\section*{O atoms in fused silica tubes: wall loss from two decay rates}

\textbf{Problem.} Two long fused silica tubes hold oxygen at 50 Pa and 300 K. After the discharge is switched off, the O-atom density decays at late times as $e^{-kt}$. The readings below were made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{ccc}
Tube & radius (mm) & $k$ (s$^{-1}$) \\ \hline
1 & 6 & 54.3 $\pm$ 0.5 \\
2 & 15 & 22.8 $\pm$ 0.2
\end{tabular}
\end{center}

The temperature is uncertain by 10 K. All uncertainties are independent standard uncertainties; the radii are taken as exact. Find the wall loss probability $g$ and the first-order volume loss rate $\nu$, both equal in the two tubes. The diffusion coefficient is assumed to be $D=$ 0.05 m$^2$/s.

\textbf{Flux to the wall.} Count flux $\Gamma$ positive towards the wall. Let the velocity distribution there be an isotropic Maxwellian plus a part odd in the normal velocity. The Maxwellian sends $nv/4$ each way, with $v=\sqrt{8k_BT/(\pi m)}$ and $m=$ 16 amu. The odd part carries $\Gamma$, half of it from each half-space, so the one-way fluxes are
\begin{equation}
J_\pm=\frac{nv}{4}\pm\frac{\Gamma}{2}.
\end{equation}
Each arriving atom is lost with probability $g$, so $\Gamma=gJ_+$ and
\begin{equation}
\Gamma=sn,\qquad s=\frac{g}{1-g/2}\,\frac{v}{4}.
\end{equation}
At $g=1$ this gives $nv/2$.

\textbf{Decay rate.} For axial uniformity and constant $D$, the slowest mode is $n\propto J_0(xr/R)\,e^{-kt}$, where $J_0$ and $J_1$ are Bessel functions. The diffusion equation and the wall condition $-D\,\partial n/\partial r=sn$ give
\begin{equation}
k=\nu+\frac{Dx^2}{R^2},\qquad \frac{xJ_1(x)}{J_0(x)}=\frac{sR}{D}.
\end{equation}
The left side of the second relation is $x^2/2+x^4/16+\dots$, so to second order in $sR/D$
\begin{equation}
k=\nu+\frac{2s}{R}-\frac{s^2}{2D}.
\end{equation}
The last term does not depend on $R$ and cancels between the tubes.

\textbf{Inversion.} With $\Delta=R_2-R_1$ and $a=R_1R_2/(2\Delta)$,
\begin{equation}
s=a(k_1-k_2),\quad g=\frac{4s}{v+2s},\quad
\nu=\frac{R_2k_2-R_1k_1}{\Delta}+\frac{s^2}{2D}.
\end{equation}
Here $v=$ 630 m/s and $s=$ 0.1575 m/s.

The inversion seeks the one pair $(g,\nu)$ that satisfies the second-order decay-rate relation in both tubes. The plot shows the $\nu$ that each tube requires for a given $g$, at fixed $T=$ 300 K and $D=$ 0.05 m$^2$/s, for the measured rate and for that rate shifted by one standard uncertainty $\sigma_{k_1}$ or $\sigma_{k_2}$ either way. The lines for the measured rates cross at the solution, and the line of the narrower tube is the steeper one.

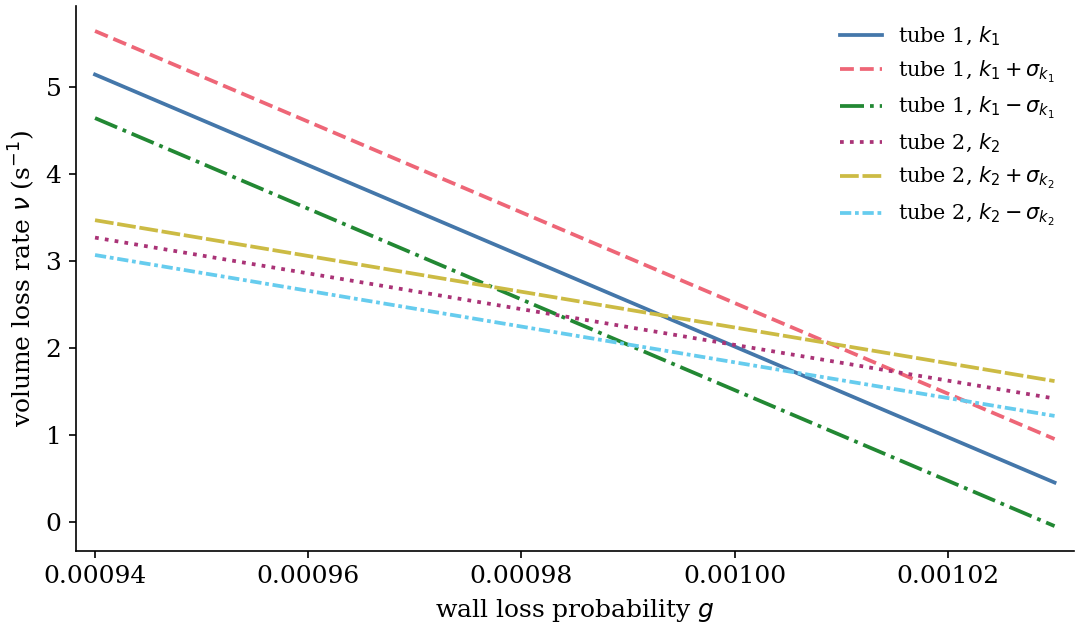

\textbf{Errors.} Linearising in the data gives $\sigma_s^2=a^2(\sigma_{k_1}^2+\sigma_{k_2}^2)$. Since $v\propto\sqrt{T}$,
\begin{equation}
\sigma_g^2=\frac{(4v\sigma_s)^2+(2sv\,\sigma_T/T)^2}{(v+2s)^4}.
\end{equation}
For $\nu$, the dependence of $s$ on both rates must be kept:
\begin{equation}
\sigma_\nu^2=\left(\frac{R_1}{\Delta}-\frac{sa}{D}\right)^2\sigma_{k_1}^2
+\left(\frac{R_2}{\Delta}-\frac{sa}{D}\right)^2\sigma_{k_2}^2.
\end{equation}

\textbf{Answer.}
\begin{itemize}
\item $g=$ 0.000999 $\pm$ 0.000024
\item $\nu=$ (2.0 $\pm$ 0.5) s$^{-1}$, conditional on the assumed $D$
\end{itemize}
A small change $\delta D$ shifts $\nu$ by $-s^2\delta D/(2D^2)$ and leaves $g$ unchanged at this order.

\textbf{Check.} Solving the Bessel condition numerically with these parameters returns 54.3 and 22.8 s$^{-1}$, within the uncertainties of the readings. Writing $g=4s/v$ instead would raise $g$ by the fraction $2s/v$, which is smaller here than $\sigma_g/g$.